# Holstein limit of the polaron equations, with the fcc Ce lattice of CeO₂

**Starting point.** One excess electron occupies a single band $\varepsilon_{\mathbf k}$ of a crystal with $N$ cells and periodic boundaries. The lattice is harmonic, static and classical, at zero temperature. With one phonon branch of frequency $\omega_{\mathbf q}$ and coupling $g_{\mathbf q}(\mathbf k)$, the polaron equations are

$$\varepsilon_{\mathbf k}A_{\mathbf k}-\frac2N\sum_{\mathbf q}B_{\mathbf q}\,g^*_{\mathbf q}(\mathbf k)\,A_{\mathbf k+\mathbf q}=\varepsilon A_{\mathbf k},\qquad B_{\mathbf q}=\frac1N\sum_{\mathbf k}A^*_{\mathbf k+\mathbf q}\frac{g_{\mathbf q}(\mathbf k)}{\hbar\omega_{\mathbf q}}A_{\mathbf k}.$$

The normalisation is $\sum_{\mathbf k}|A_{\mathbf k}|^2=N$. The formation energy, measured from the band minimum $\varepsilon_{\min}$ with undistorted lattice, is

$$E_f=\frac1N\sum_{\mathbf k}|A_{\mathbf k}|^2(\varepsilon_{\mathbf k}-\varepsilon_{\min})-\frac1N\sum_{\mathbf q}\hbar\omega_{\mathbf q}|B_{\mathbf q}|^2 .$$

A negative $E_f$ means that the polaron lies below the delocalised electron.

## Comment 1. Where the nonlinearity comes from

**Problem.** Set $g_{\mathbf q}(\mathbf k)=g$ (real) and $\omega_{\mathbf q}=\omega$. Let the band come from one orbital per site with hopping amplitude $-t$ to $z$ nearest neighbours. Rewrite the equations on the sites $\mathbf R$.

**Solution.** Put $A_{\mathbf k}=\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}\psi_{\mathbf R}$, so that $\sum_{\mathbf R}|\psi_{\mathbf R}|^2=1$. In $B_{\mathbf q}$ the sum over $\mathbf k$ forces the two site labels to coincide:

$$B_{\mathbf q}=\frac{g}{\hbar\omega}\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}|\psi_{\mathbf R}|^2 .$$

The distortion is thus the Fourier transform of the density. Inserting it in the first equation, the sum over $\mathbf q$ again makes two labels coincide:

$$\frac{2g}{N}\sum_{\mathbf q}B_{\mathbf q}A_{\mathbf k+\mathbf q}=2E_p\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}|\psi_{\mathbf R}|^2\psi_{\mathbf R},\qquad E_p=\frac{g^2}{\hbar\omega}.$$

With $\mathbf d$ running over the neighbour vectors, the result is the discrete nonlinear Schrödinger equation

$$-t\sum_{\mathbf d}\psi_{\mathbf R+\mathbf d}-2E_p|\psi_{\mathbf R}|^2\psi_{\mathbf R}=\varepsilon\,\psi_{\mathbf R}.$$

Parseval's theorem turns the lattice term of $E_f$ into $-E_p\sum_{\mathbf R}|\psi_{\mathbf R}|^4$.

For $t>0$ the band minimum is $-zt$, because

$$-t\sum_{\mathbf R,\mathbf d}\psi^*_{\mathbf R}\psi_{\mathbf R+\mathbf d}+zt\sum_{\mathbf R}|\psi_{\mathbf R}|^2=t\sum_{\text{bonds}}|\psi_{\mathbf R}-\psi_{\mathbf R'}|^2\ge0,$$

with equality for the uniform state. Hence

$$E_f=t\sum_{\text{bonds}}|\psi_{\mathbf R}-\psi_{\mathbf R'}|^2-E_p\sum_{\mathbf R}|\psi_{\mathbf R}|^4 .$$

## Comment 2. Why the eigenvalue is not the energy

**Problem.** The attraction carries $2E_p$ in the equation and $E_p$ in the energy. Relate the eigenvalue $\varepsilon_f=\varepsilon+zt$, measured from the band edge, to $E_f$.

**Solution.** Write $K$ for the bond sum including its factor $t$, and $Q=\sum_{\mathbf R}|\psi_{\mathbf R}|^4$. Multiplying the site equation by $\psi^*_{\mathbf R}$ and summing gives $\varepsilon_f=K-2E_pQ$, whereas $E_f=K-E_pQ$. The difference $E_pQ$ is the elastic energy stored in the lattice.

Along a differentiable branch of solutions, $E_f$ is stationary against normalised changes of $\psi$. Its derivative therefore comes from the explicit $E_p$ alone, $\partial E_f/\partial E_p=-Q$, and

$$\varepsilon_f=E_f+E_p\frac{\partial E_f}{\partial E_p}\qquad(t\text{ fixed}).$$

Each eigenvalue below follows from its energy by this rule.

## Comment 3. The chain at weak coupling

**Problem.** Take a chain with spacing $a$, $z=2$, $t>0$ and $E_p\ll t$. Find the localised state, its energy and its eigenvalue.

**Solution.** Assume that $\psi$ varies slowly from site to site and set $\psi_R=\sqrt a\,\phi(x)$ with $\int\phi^2dx=1$ and $\phi$ real. Differences become derivatives and sums become integrals:

$$-ta^2\phi''-2E_pa\,\phi^3=\varepsilon_f\,\phi .$$

Multiply by $2\phi'$ and integrate. The constant vanishes because $\phi$ and $\phi'$ vanish at infinity:

$$-ta^2\phi'^2-E_pa\,\phi^4=\varepsilon_f\,\phi^2 .$$

At the maximum $\phi_0$ the slope is zero, so $\varepsilon_f=-E_pa\phi_0^2$. The remaining first-order equation,

$$\phi'^2=\frac{E_p}{ta}\,\phi^2(\phi_0^2-\phi^2),$$

has the solution $\phi=\phi_0\,\mathrm{sech}(\kappa x)$ with $\kappa^2=E_p\phi_0^2/(ta)$. Normalisation requires $2\phi_0^2/\kappa=1$. Together these give

$$\phi=\sqrt{\frac{\kappa}{2}}\,\mathrm{sech}(\kappa x),\qquad \kappa=\frac{E_p}{2ta}.$$

The slow-variation premise $\kappa a\ll1$ is thus the condition $E_p\ll2t$. With $\int\phi'^2dx=\kappa^2/3$ and $\int\phi^4dx=\kappa/3$,

$$E_f=\frac{ta^2\kappa^2}{3}-\frac{E_pa\kappa}{3}=\frac{E_p^2}{12t}-\frac{E_p^2}{6t}=-\frac{E_p^2}{12t},\qquad \varepsilon_f=-\frac{E_p^2}{4t}.$$

The factor 3 between them is the rule of Comment 2 applied to an energy quadratic in $E_p$.

The replacement of sums by integrals can be checked on the chain itself. For an assumed ratio $E_p/t=$ 0.2, the discrete energy sum evaluated with this sech gives −0.003337 in units of $t$, and the formula gives −0.003333.

## Comment 4. Strong coupling, and a term that triangles add

**Problem.** For $|t|\ll E_p$, expand the energy of the state that shrinks to one site as $t\to0$. Go one order beyond $t^2$.

**Solution.** At $t=0$ one occupied site has $Q=1$, the largest value that normalisation permits. Let each neighbour acquire an amplitude $b$, so that the central amplitude is $\sqrt{1-zb^2}$. Let $m$ be the number of first-shell sites adjacent to a given first-shell site. For $t>0$,

$$E_f=zt-2ztb\sqrt{1-zb^2}-zm\,tb^2-E_p\left[(1-zb^2)^2+zb^4\right].$$

To second order in small quantities the $b$-dependent part is $-2ztb+2zE_pb^2$, with its minimum at $b=t/(2E_p)$. It contributes $-zt^2/(2E_p)$.

The third order needs no improved $b$. A correction to $b$ of order $t^2$ enters quadratically around the minimum and changes the energy at order $t^4$. Second-shell amplitudes are themselves of order $t^2$, and they too act at order $t^4$. What remains is the hopping within the first shell, evaluated at $b=t/(2E_p)$:

$$E_f=zt-E_p-\frac{zt^2}{2E_p}-\frac{zm\,t^3}{4E_p^2}+O\!\left(\frac{t^4}{E_p^3}\right).$$

The cubic term vanishes when no two neighbours of a site are neighbours of each other. The rule of Comment 2 gives

$$\varepsilon_f=zt-2E_p+\frac{zm\,t^3}{4E_p^2}+O\!\left(\frac{t^4}{E_p^3}\right).$$

The $t^2$ term has cancelled from the eigenvalue, although it is present in the energy.

## Comment 5. What changes on the fcc lattice

**Problem.** Let $a_c$ be the cube edge of an fcc lattice. Find $z$ and $m$, find the band edge for either sign of $t$, and test whether a broad packet can gain energy as it does on the chain.

**Solution.** The neighbours of a site are the $z=12$ vectors of type $(1,1,0)a_c/2$. The one at $(1,1,0)a_c/2$ is adjacent to those at $(1,0,\pm1)a_c/2$ and $(0,1,\pm1)a_c/2$, so $m=4$. For $t>0$, through third order,

$$E_f=12t-E_p-\frac{6t^2}{E_p}-\frac{12t^3}{E_p^2}.$$

With $c_i=\cos(k_ia_c/2)$ the band is $\varepsilon_{\mathbf k}=-4t(c_1c_2+c_2c_3+c_3c_1)$. The bracket is linear in each $c_i$, so its extremes on $-1\le c_i\le1$ lie at the corners and equal $3$ and $-1$. For $t>0$ the edge is $-12t$. For $t<0$ it is $-4|t|$, and the formation energy becomes

$$E_f=4|t|-E_p-\frac{6t^2}{E_p}+\frac{12|t|^3}{E_p^2}\qquad(t<0).$$

The term $zt$ therefore presupposes $t>0$.

For the broad packet take $t>0$. Near its minimum the band rises as $ta_c^2k^2$, and the volume per site is $a_c^3/4$. A Gaussian density proportional to $e^{-r^2/\sigma^2}$ has $\langle k^2\rangle=3/(2\sigma^2)$ and $\int|\phi|^4d^3r=(2\pi)^{-3/2}\sigma^{-3}$. The continuum energy is

$$E_f(\sigma)=\frac{3ta_c^2}{2\sigma^2}-\frac{E_pa_c^3}{4(2\pi)^{3/2}\sigma^3},$$

which is positive for

$$\sigma>\sigma_0=\frac{E_pa_c}{6(2\pi)^{3/2}\,t}.$$

On the chain the kinetic cost falls as the inverse square of the width and the attraction as its inverse, so a wide packet gains energy. In three dimensions the attraction falls faster than the cost, and a wide Gaussian packet loses energy.

## Comment 6. The Ce sublattice of CeO₂

**Problem.** Apply the model to an excess electron on the fcc Ce lattice of CeO₂. Find the formation energy, the eigenvalue and the extent of the state.

**Solution.** The compiled lattice constant is 5.411 Å (Stimac 2024), which puts neighbouring Ce sites 3.83 Å apart. The compiled LO frequency is 595 cm⁻¹ (SRNL-STI-2020-00011), or $\hbar\omega=$ 73.8 meV, and it is assigned to the dispersionless mode of the model. One orbital per Ce site, a coupling $g=$ 0.25 eV and a hopping $t=$ 0.04 eV are assumed. The energies below belong to this model.

The coupling energy is $E_p=g^2/\hbar\omega=$ 0.847 eV, so $t/E_p=$ 0.0472. The strong-coupling expansion for $t>0$ then gives:

| Contribution to $E_f$ | Value (eV) |
|---|---|
| $12t$, lost band energy | 0.4800 |
| $-E_p$, on-site relaxation | -0.8472 |
| $-6t^2/E_p$, spill onto neighbours | -0.0113 |
| $-12t^3/E_p^2$, hopping around triangles | -0.0011 |
| Sum | -0.3796 |

Minimising the first-shell energy of Comment 4 numerically in $b$, without expanding it, gives -0.3797 eV. The central site then holds 99.2 % of the electron.

The eigenvalue lies at $\varepsilon_f=$ −1.21 eV from the band edge, deeper than $E_f$ because it omits the elastic energy paid by the lattice.

The broad alternative fails here: $\sigma_0=$ 1.21 Å is shorter than the Ce–Ce distance, so within the continuum energy every Gaussian packet wider than that distance has positive $E_f$.

Two variations show what the binding depends on. With $E_p$ fixed, the third-order expression for $E_f$ reaches zero at $t=$ 0.0744 eV, above the assumed hopping. With the sign of $t$ reversed and its magnitude kept, the band edge lies closer to the site energy and $E_f$ becomes −0.697 eV.

The formation energy rises more steeply with $|t|$ for $t>0$ than for $t<0$, as the two third-order expressions show when plotted at fixed $E_p=$ 0.847 eV. Both curves start from $-E_p$, but within the range shown only the one for $t>0$ reaches the energy of the delocalised electron.

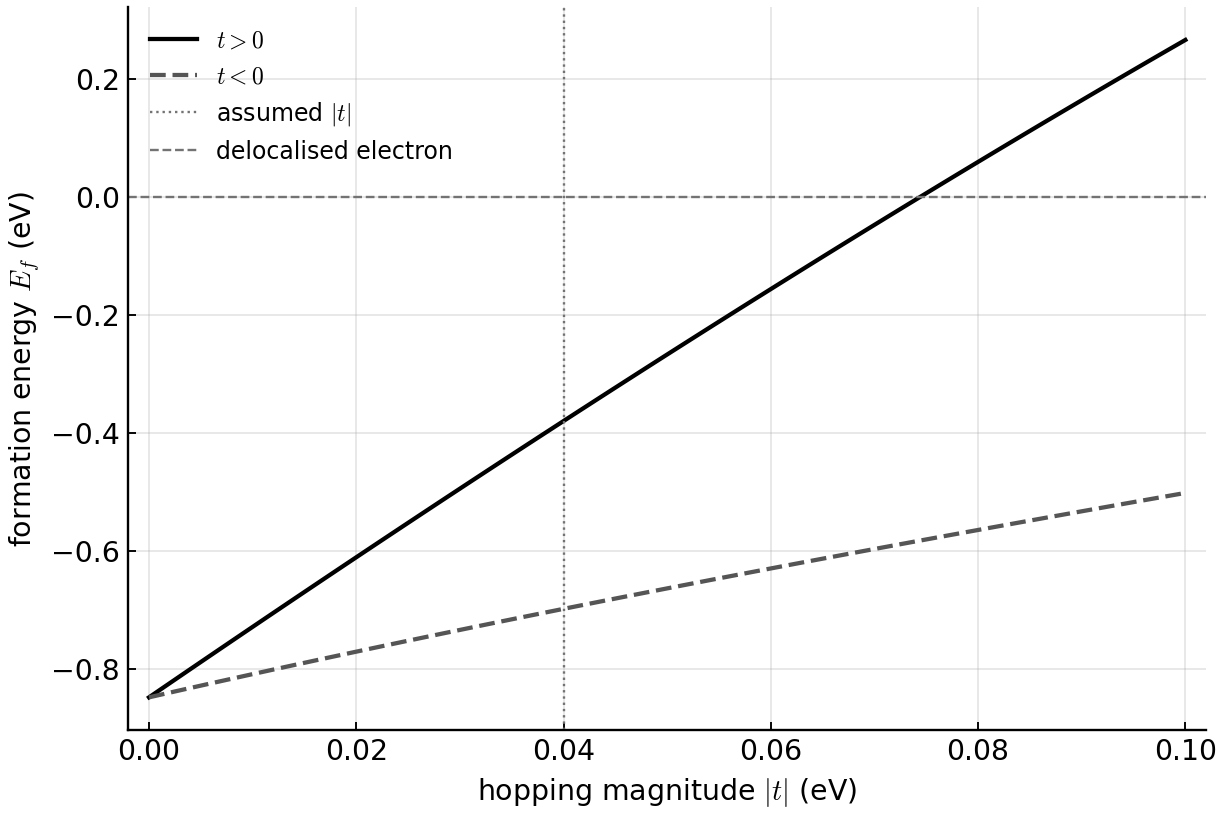

